# How does Lloyd's formula give the long-range interaction of two impurities?

**Question**

In the Korringa-Kohn-Rostoker method, the interaction energy of two impurities with frozen potentials is an energy integral over $\ln\det[1-t_1gt_2g]$. How is this formula derived, with its sign and spin factor? And how does it lead to the large-distance law for two identical s scatterers in a three-dimensional and in a two-dimensional electron gas?

The integral covers the whole occupied spectrum, including the band bottom and any bound states, so I do not see why the result should be fixed by the phase shift at the Fermi energy. I would also like to see numbers for Cu adatoms on Cu(111), with $k_F$ = 0.21 Å⁻¹.

**Answer**

The phase of the determinant counts the states that the pair has in excess of two separate impurities. Its logarithm is analytic at complex energies, so the integral can be moved to a path that leaves the real axis at the Fermi energy. Along that path the integrand decays exponentially, at a rate proportional to the separation, which is why the Fermi energy controls the limit.

## Premises and conventions

1. The host is an infinite gas of independent electrons in $d=3$ or $d=2$ dimensions, with $H_0=p^2/2m$ and two spin states. The temperature is zero and the chemical potential is $E_F=\hbar^2k_F^2/2m>0$.
2. Impurity $i$ adds a bounded, Hermitian, spin-independent potential $V_i$, confined to a sphere or disc of radius $a$. The centres are a distance $R>2a$ apart. The potentials are frozen: the pair has the Hamiltonian $H_0+V_1+V_2$ with the same $V_i$ at every $R$. The energy of the model is the sum of the occupied one-electron levels.
3. From step 4 on, the impurities are identical s scatterers. Each $V_i$ acts on the isotropic part of a wave function about its own centre and annihilates the other partial waves. The phase shift $\delta(k)$ is analytic near $k_F$, and $\delta_F=\delta(k_F)$.

The free Green operator is $g(z)=(z-H_0)^{-1}$, with $z=\hbar^2k^2/2m$ and $\operatorname{Im}k>0$. A real energy $E$ stands for $z=E+i0$. Determinants are first formed in a finite basis, for one spin direction, and the infinite system is reached at $\operatorname{Im}z>0$.

The interaction energy is defined through the grand potentials of the gas with both impurities, with either one, and with none:

$$E_{\rm int}=\Omega_{12}-\Omega_1-\Omega_2+\Omega_0 .\tag{1}$$

A negative value means that the pair lies lower than two separate impurities.

## 1. Energy from the number of states

Let $N(E)$ be the number of states below $E$, spin included, and $n=dN/dE$. Integration by parts gives

$$\Omega=\int_{-\infty}^{E_F}(E-E_F)\,n(E)\,dE=-\int_{-\infty}^{E_F}N(E)\,dE .\tag{2}$$

The boundary terms vanish because $N=0$ below the spectrum and $E-E_F=0$ at the upper limit.

The same $E_{\rm int}$ results at a fixed electron number $N_e$. The energy is then the stationary value of $\Omega(\mu)+\mu N_e$ with respect to the chemical potential $\mu$. If the impurities attract $\Delta N$ electrons at $\mu=E_F$, restoring the number shifts $\mu$ by $-\Delta N/n$ and changes this expression by $(\Delta N)^2/2n$. Since $n$ is proportional to the volume, that change vanishes in the infinite gas.

## 2. Lloyd's formula

For $H=H_0+V$ we have $z-H=(z-H_0)(1-gV)$. With eigenvalues $\varepsilon_l$ of $H$ and $\varepsilon_l^0$ of $H_0$, it follows that

$$\ln\det(1-gV)=\sum_l\left[\ln(z-\varepsilon_l)-\ln(z-\varepsilon_l^0)\right].$$

Take the principal logarithm in each term. The eigenvalues are real, so this defines a function that is analytic for $\operatorname{Im}z>0$ and tends to zero as $z\to-\infty$. This branch is meant in all that follows.

The imaginary part of $\ln(E+i0-\varepsilon)$ is $\pi$ for $E<\varepsilon$ and zero for $E>\varepsilon$. Each level of $H$ below $E$ therefore lowers the imaginary part of the sum by $\pi$, and each level of $H_0$ below $E$ raises it by $\pi$. With the factor 2 for spin,

$$N(E)-N_0(E)=-\frac{2}{\pi}\operatorname{Im}\ln\det\left[1-g(E)V\right].\tag{3}$$

This is Lloyd's formula. It counts bound states and band states alike.

## 3. Separating the pair term

Define the single-impurity t operators $t_i=V_i(1-gV_i)^{-1}$. They satisfy

$$gt_i=gV_i(1-gV_i)^{-1}=(1-gV_i)^{-1}gV_i .$$

Multiplying out $(1-gV_1)(1-gV_2)$ shows that

$$\begin{aligned}1-g(V_1+V_2)&=(1-gV_1)(1-gV_2)-gV_1\,gV_2\\&=(1-gV_1)\,\left[1-gt_1\,gt_2\right]\,(1-gV_2).\end{aligned}$$

Take determinants and use $\det(1-AB)=\det(1-BA)$ to move the first $g$ in the bracket to the end:

$$\det\left[1-g(V_1+V_2)\right]=\det(1-gV_1)\,\det(1-gV_2)\,\det\left[1-t_1gt_2g\right].\tag{4}$$

Because the potentials are frozen, the first two factors are those of the isolated impurities, and they cancel in (1). The minus signs of (2) and (3) multiply to a plus:

$$\boxed{E_{\rm int}=\frac{2}{\pi}\operatorname{Im}\int_{-\infty}^{E_F}\ln\det\left[1-t_1gt_2g\right]dE}\tag{5}$$

The product $t_1gt_2g$ describes one round trip between the impurities. No expansion in the strength of the potentials has been made.

## 4. Reduction to a number for s scatterers

The outgoing solution of $(\hbar^2/2m)(\nabla^2+k^2)\,g=\delta^{(d)}(\mathbf r)$ has the same form in both dimensions:

$$g(r)=-i\pi\nu\,h(kr).\tag{6}$$

Here $\nu$ is the free density of states per spin and per unit volume or area, $h$ is the outgoing isotropic wave, and $j$ will denote the regular isotropic wave with $j(0)=1$:

| | $\nu$ | $j(\zeta)$ | $h(\zeta)$ |
|---|---|---|---|
| $d=3$ | $mk/2\pi^2\hbar^2$ | $\sin\zeta/\zeta$ | $e^{i\zeta}/i\zeta$ |
| $d=2$ | $m/2\pi\hbar^2$ | $J_0(\zeta)$ | $J_0(\zeta)+iY_0(\zeta)$ |

$J_0$ and $Y_0$ are the Bessel functions of the first and second kind. The prefactor in (6) makes the flux of $(\hbar^2/2m)\nabla g$ through a small sphere or circle about the origin equal to one.

In (5), each $g$ connects a point at $\boldsymbol\rho$ from one centre with a point at $\boldsymbol\rho'$ from the other. The two regions are disjoint, so $g$ obeys the source-free wave equation in each variable. The angular average of a regular solution of that equation is its value at the centre times $j(k\rho)$. By premise 3 the t operators take this average at both ends, and so replace the propagator by

$$j(k\rho)\,g(R)\,j(k\rho').$$

This kernel has rank one. For an operator $A$ of rank one, $\det(1-A)=1-\operatorname{tr}A$, and hence

$$\det\left[1-t_1gt_2g\right]=1-w,\qquad w=\tau^2g(R)^2,\tag{7}$$

$$\tau=\iint j(k\rho)\,t(\boldsymbol\rho,\boldsymbol\rho')\,j(k\rho')\,d^d\rho\,d^d\rho' .$$

To express $\tau$ through the phase shift, let the wave $j$ fall on a single impurity. The same averaging shows that outside the potential the full wave is $\psi=j(kr)+\tau g(r)$. For real $k$ we have $j=(h^*+h)/2$, so

$$\psi=\tfrac12\left[h^*+(1-2\pi i\nu\tau)\,h\right].$$

The phase shift is defined by setting the coefficient of the outgoing wave in the bracket equal to $e^{2i\delta}$. Since $e^{2i\delta}=1+2ie^{i\delta}\sin\delta$,

$$\tau=-\frac{s}{\pi\nu},\qquad s=e^{i\delta}\sin\delta=\frac{1}{\cot\delta-i}.\tag{8}$$

The density of states cancels between (6) and (8), leaving

$$w=-s(k)^2\,h(kR)^2 .\tag{9}$$

In two dimensions we use Hankel's expansion for large $\zeta=kR$ in the first quadrant,

$$h(\zeta)=\sqrt{\frac{2}{\pi\zeta}}\;e^{i(\zeta-\pi/4)}\left[1-\frac{i}{8\zeta}+O(\zeta^{-2})\right].$$

The round-trip factor is then

$$w=\begin{cases}s^2\,\dfrac{e^{2i\zeta}}{\zeta^2},&d=3,\\[2ex]\dfrac{2i}{\pi}\,s^2\,\dfrac{e^{2i\zeta}}{\zeta}\left[1-\dfrac{i}{4\zeta}+O(\zeta^{-2})\right],&d=2.\end{cases}\tag{10}$$

## 5. Moving the path of integration

On the real energy axis $kR$ passes through zero at the band bottom, and $s$ has a pole at each bound state of a single impurity. An expansion in small $w$ along that axis would therefore be unjustified, and we move the path first.

In the $k$ plane the path of (5) comes down the positive imaginary axis, which holds the negative energies, and then runs along the real axis from $0$ to $k_F$. These are two sides of the half strip $0<\operatorname{Re}k<k_F$, $\operatorname{Im}k>0$. Inside the strip $\operatorname{Im}z>0$, so $\ln(1-w)$ is analytic there by step 2 and (4).

The top of the strip contributes nothing. To see this, write $t_i=V_i+V_i(z-H_0-V_i)^{-1}V_i$, which stays bounded when $z$ keeps away from the spectrum. The wave $j(k\rho)$ is an angular average of plane waves, so $|j|\le e^{a\operatorname{Im}k}$ within the potential. Thus $|\tau|$ grows at most as $e^{2a\operatorname{Im}k}$, and $|w|$ is bounded by a power of $|k|$ times

$$e^{-2(R-2a)\operatorname{Im}k},$$

which tends to zero because $R>2a$.

By Cauchy's theorem the path can be replaced by the remaining side of the strip, run downwards to $k_F$. On that side

$$k=k_F(1+iu),\qquad z=E_F(1+iu)^2,\qquad dz=2iE_F(1+iu)\,du,$$

with $u$ going from $\infty$ to $0$. Reversing the limits and using $\operatorname{Im}(-iX)=-\operatorname{Re}X$ gives

$$E_{\rm int}=-\frac{4E_F}{\pi}\operatorname{Re}\int_0^\infty(1+iu)\,\ln(1-w)\,du .\tag{11}$$

This equals (5) at every $R>2a$, so it contains the band bottom and the bound states. On the new path, however, $|kR|\ge k_FR$ throughout.

## 6. The large-distance limit

Write

$$x=k_FR,\qquad \theta=2x+2\delta_F ,$$

and let $x\to\infty$ at fixed potentials. On the new path $\zeta=x(1+iu)$, so the oscillating factor in (10) becomes $e^{2ix}e^{-2xu}$. Together with the bound of step 5, this makes $w$ uniformly of order $x^{1-d}$. For large enough $x$ the series

$$-\ln(1-w)=w+\tfrac12w^2+\dots$$

therefore converges on the whole path.

The first term gives a Laplace integral, to which Watson's lemma applies: the smooth factor multiplying $e^{-2xu}$ may be expanded about $u=0$, and each power of $u$ costs a factor $1/x$. With $w_F$ the value of $w$ at $k_F$,

$$\int_0^\infty(1+iu)\,w\,du=\frac{w_F}{2x}+O(x^{-d-1}).$$

The term $w^2/2$ contributes at order $x^{1-2d}$, which is $x^{-5}$ for $d=3$ and $x^{-3}$ for $d=2$. It lies within the stated remainder in both cases, so

$$E_{\rm int}=\frac{2E_F}{\pi x}\operatorname{Re}w_F+O(x^{-d-1}).\tag{12}$$

In **three dimensions**, (8) and (10) give $w_F=\sin^2\delta_F\,e^{i\theta}/x^2$, and

$$\boxed{E_{\rm int}\simeq\frac{2}{\pi}\,E_F\sin^2\delta_F\,\frac{\cos(2k_FR+2\delta_F)}{(k_FR)^3}}\tag{13}$$

In **two dimensions**, $w_F=(2i/\pi x)\sin^2\delta_F\,e^{i\theta}$ to leading order. Since $\operatorname{Re}(ie^{i\theta})=-\sin\theta$,

$$\boxed{E_{\rm int}\simeq-\frac{4}{\pi^2}\,E_F\sin^2\delta_F\,\frac{\sin(2k_FR+2\delta_F)}{(k_FR)^2}}\tag{14}$$

Both laws hold under premises 1 to 3 for $k_FR\to\infty$, at any strength of the scatterers, and both oscillate with the period $\pi/k_F$. The power $R^{-d}$ consists of $R^{1-d}$ from the spreading of the wave on its round trip and $R^{-1}$ from the energy integral. The cosine turns into minus a sine because the cylindrical wave carries the phase $-\pi/4$ where the spherical wave carries $-\pi/2$, a difference of $\pi/2$ per round trip.

## 7. The next order in two dimensions

Take $\sin\delta_F\neq0$ and define $\eta=k_F\,d\delta/dk$ at $k_F$. From $\ln s=i\delta+\ln\sin\delta$, the amplitude on the path is

$$s=s(k_F)\left[1+i\lambda u+O(u^2)\right],\qquad\lambda=\eta\,(\cot\delta_F+i).$$

The factor $1+iu$ in (11) cancels the one in the denominator $\zeta$ of (10). To first order in $u$ and $1/x$,

$$(1+iu)\,w=\frac{2i}{\pi x}\sin^2\delta_F\,e^{i\theta}\,e^{-2xu}\left[1+2i\lambda u-\frac{i}{4x}\right].$$

Using $\int_0^\infty u\,e^{-2xu}du=1/4x^2$, the single and the double round trip give

$$\int_0^\infty(1+iu)\,w\,du=\frac{i\sin^2\delta_F\,e^{i\theta}}{\pi x^2}\left[1+\frac{i(\lambda-\frac14)}{x}\right]+O(x^{-4}),$$

$$\int_0^\infty(1+iu)\,\frac{w^2}{2}\,du=-\frac{\sin^4\delta_F\,e^{2i\theta}}{2\pi^2x^3}+O(x^{-4}).$$

Higher powers of $w$ contribute $O(x^{-4})$. Adding the two lines, taking the real part and multiplying by $4E_F/\pi$ yields

$$E_{\rm int}=-\frac{4E_F\sin^2\delta_F}{\pi^2x^2}\left[\sin\theta+\frac{B}{x}\right]+O(x^{-4}),\tag{15}$$

$$B=-\eta\sin\theta+\left(\eta\cot\delta_F-\tfrac14\right)\cos\theta+\frac{\sin^2\delta_F}{2\pi}\cos2\theta .$$

The correction is small compared with the envelope of (14) when $k_FR\gg1+|\eta/\sin\delta_F|$. A phase shift that varies rapidly with energy thus pushes the asymptotic regime to larger distances.

## 8. Numbers for Cu adatoms on Cu(111)

Model the electrons that couple the adatoms as a two-dimensional gas with the given $k_F$ = 0.21 Å⁻¹. Assume an effective mass of 0.4 electron masses and a phase shift of 90°, that is, $\delta_F=\pi/2$. The energies below rest on these assumptions and belong to the model. The Fermi energy is $E_F$ = 0.420 eV above the band bottom, and (14) becomes

$$E_{\rm int}\simeq\frac{4E_F}{\pi^2}\,\frac{\sin2k_FR}{(k_FR)^2},$$

with the prefactor $4E_F/\pi^2$ = 170 meV and the period $\pi/k_F$ = 15.0 Å.

The full integral (11) needs the phase shift at other energies too. Assume that each adatom is a zero-range scatterer, the limit $a\to0$ in which the wave function near the centre is proportional to $\ln(r/\ell)$ with a fixed length $\ell$. By step 4 the s wave is proportional to $\cos\delta\,J_0(kr)-\sin\delta\,Y_0(kr)$. At small $r$, $J_0\to1$ and $Y_0\to(2/\pi)[\ln(kr/2)+\gamma]$, where $\gamma$ is Euler's constant. Matching gives $\cot\delta=(2/\pi)[\ln(k\ell/2)+\gamma]$, or

$$\cot\delta(k)=\cot\delta_F+\frac{2}{\pi}\ln\frac{k}{k_F}.\tag{16}$$

Differentiation gives $\eta=-(2/\pi)\sin^2\delta_F$, here $-2/\pi$. Equations (8), (9) and (16) fix the integrand of (11), which is then integrated numerically. The table lists distances at which $\sin\theta=\pm1$.

| $k_FR$ | $R$ (Å) | Leading law (14) (meV) | With next order (15) (meV) | Full integral (11) (meV) |
|---|---|---|---|---|
| $3\pi/4$ | 11.2 | −30.7 | −36.9 | −37.2 |
| $5\pi/4$ | 18.7 | 11.0 | 13.3 | 13.6 |
| $7\pi/4$ | 26.2 | −5.63 | −6.12 | −6.17 |
| $9\pi/4$ | 33.7 | 3.41 | 3.79 | 3.82 |
| $11\pi/4$ | 41.1 | −2.28 | −2.41 | −2.42 |

At these distances (15) multiplies the leading law by $1+3/(2\pi x)$ in the rows of negative energy and by $1+5/(2\pi x)$ in those of positive energy. The leading law differs from the full integral by 17% in the first row and by 5.6% in the last. With the next order these differences fall to 0.75% and 0.36%.

The first minimum, which lies at a slightly smaller distance than the first row of the table, is too shallow in the leading law (14) and somewhat too deep with the next order (15). The figure shows both against the full integral (11) as functions of $R$, for zero-range scatterers with $k_F$ = 0.21 Å⁻¹, an effective mass of 0.4 electron masses and $\delta_F=\pi/2$. At larger distances the three curves draw together into a decaying oscillation with the period $\pi/k_F$ = 15.0 Å.

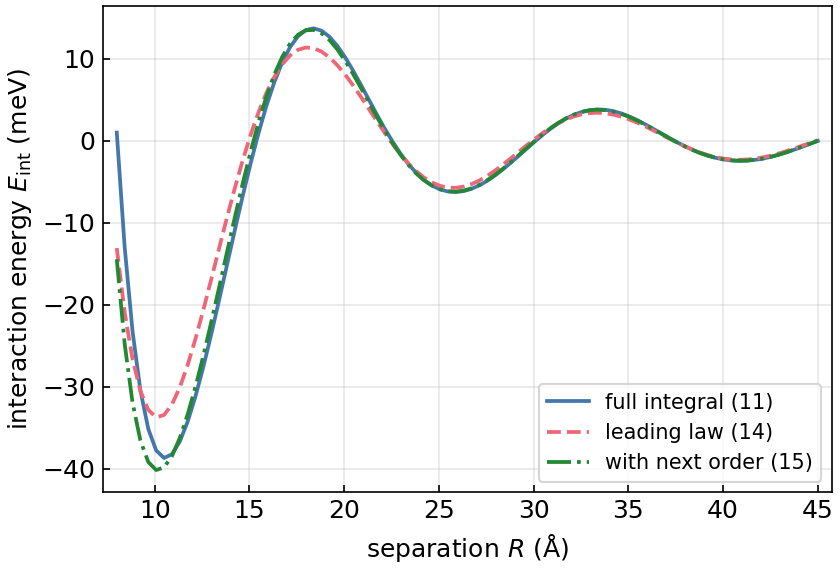

The share of the bound states in the first row follows from evaluating (5) on the real axis, with $1-w=(1-ish)(1+ish)$.

*Negative energies.* For $k=iqk_F$ we have $1/s=(2/\pi)\ln q$ and $ih=(2/\pi)K_0(qx)$, where $K_0$ is the modified Bessel function. A single adatom binds at the pole of $s$, which is $q=1$ or $E=-E_F$. The pair binds at the zeros of $1-w$, given by $\ln q_\pm=\pm K_0(q_\pm x)$, with roots $q_+$ = 1.064 and $q_-$ = 0.9085. With two electrons per level, these states contribute $2E_F(2-q_+^2-q_-^2)$ = 36.0 meV.

*Positive energies.* Here $1\mp ish=s\,[\cot\delta\pm Y_0-i(1\pm J_0)]$, with the Bessel functions taken at $kR$. Hence

$$\operatorname{Im}\ln(1-w)=2\delta-\delta_+-\delta_-,\qquad\cot\delta_\pm=\frac{\cot\delta\pm Y_0}{1\pm J_0},$$

with all three phases between $0$ and $\pi$. At this distance each tends to $\pi$ as $k\to0$. That matches the branch just below the band bottom, where the pair and the two separate adatoms have the same number of bound states. Integration from $0$ to $E_F$ in (5) gives -73.2 meV.

The positive bound-state part and the negative band part add up to -37.2 meV at $R$ = 11.2 Å, the value that (11) gives from the path starting at the Fermi energy.